> **Q:** Can I tell from the black dots how strongly glass X raises its own barriers as it relaxes?

Yes: use their slope, not their height. Near $10^5$ s in panel (a), the last dot almost touches the blue curve, so one late measurement could pass for a fixed barrier rise, $\delta$. But a fixed rise multiplies every waiting time by the same factor, which only shifts the straight part along the log axis. Barriers that keep rising slow each successive decade further, and so flatten the line.

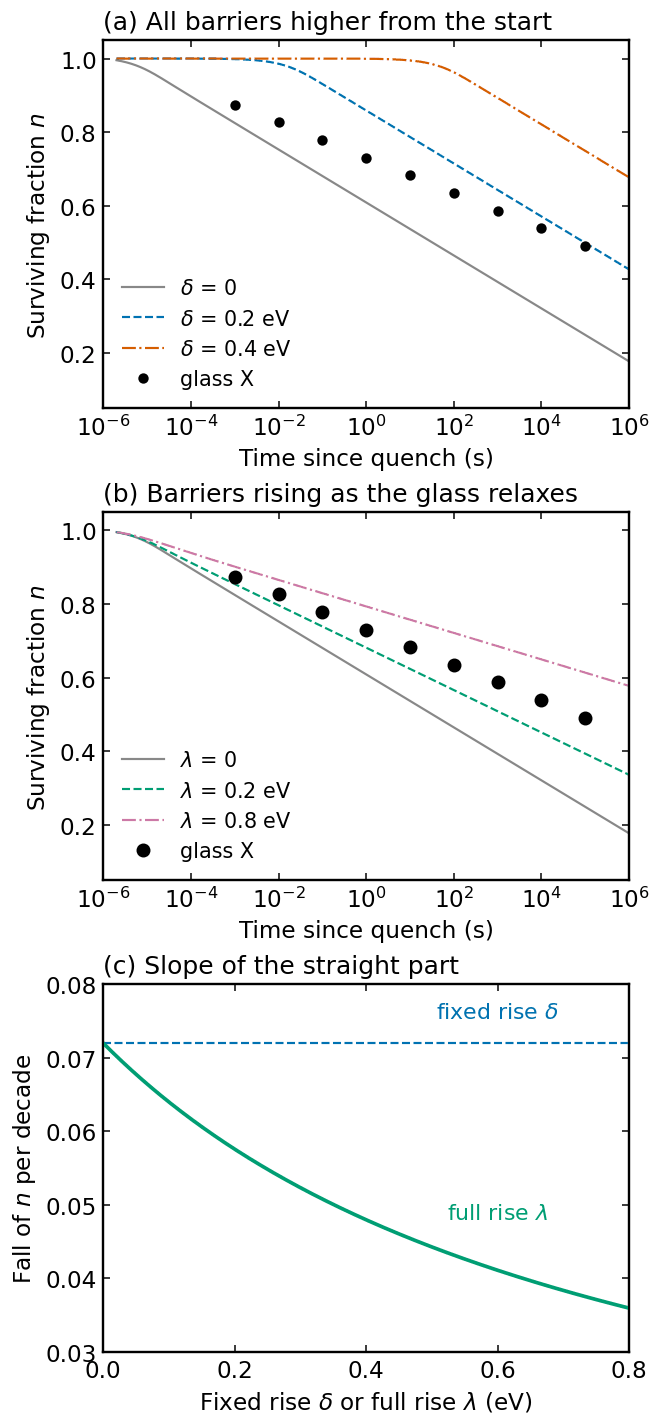

From first dot to last, the surviving defect fraction $n$ falls by about 0.38 over eight decades:

$$0.38/8\approx0.048\ \text{per decade}.$$

Find that height in panel (c), go across to the green curve, then down. That is your $\lambda$, the rise at *complete* relaxation. Panel (b) gives a check: the dots must lie between the curves for 0.2 and 0.8 eV.

The rise so far is $\lambda(1-n)$. At the last dot about half the defects are gone, so the barriers have climbed only about half your reading.

Glass X is a model calculation with barriers spread evenly over 0.8 eV, at $k_BT=0.025$ eV. For a real glass, get the band width independently: a wider band flattens the line too.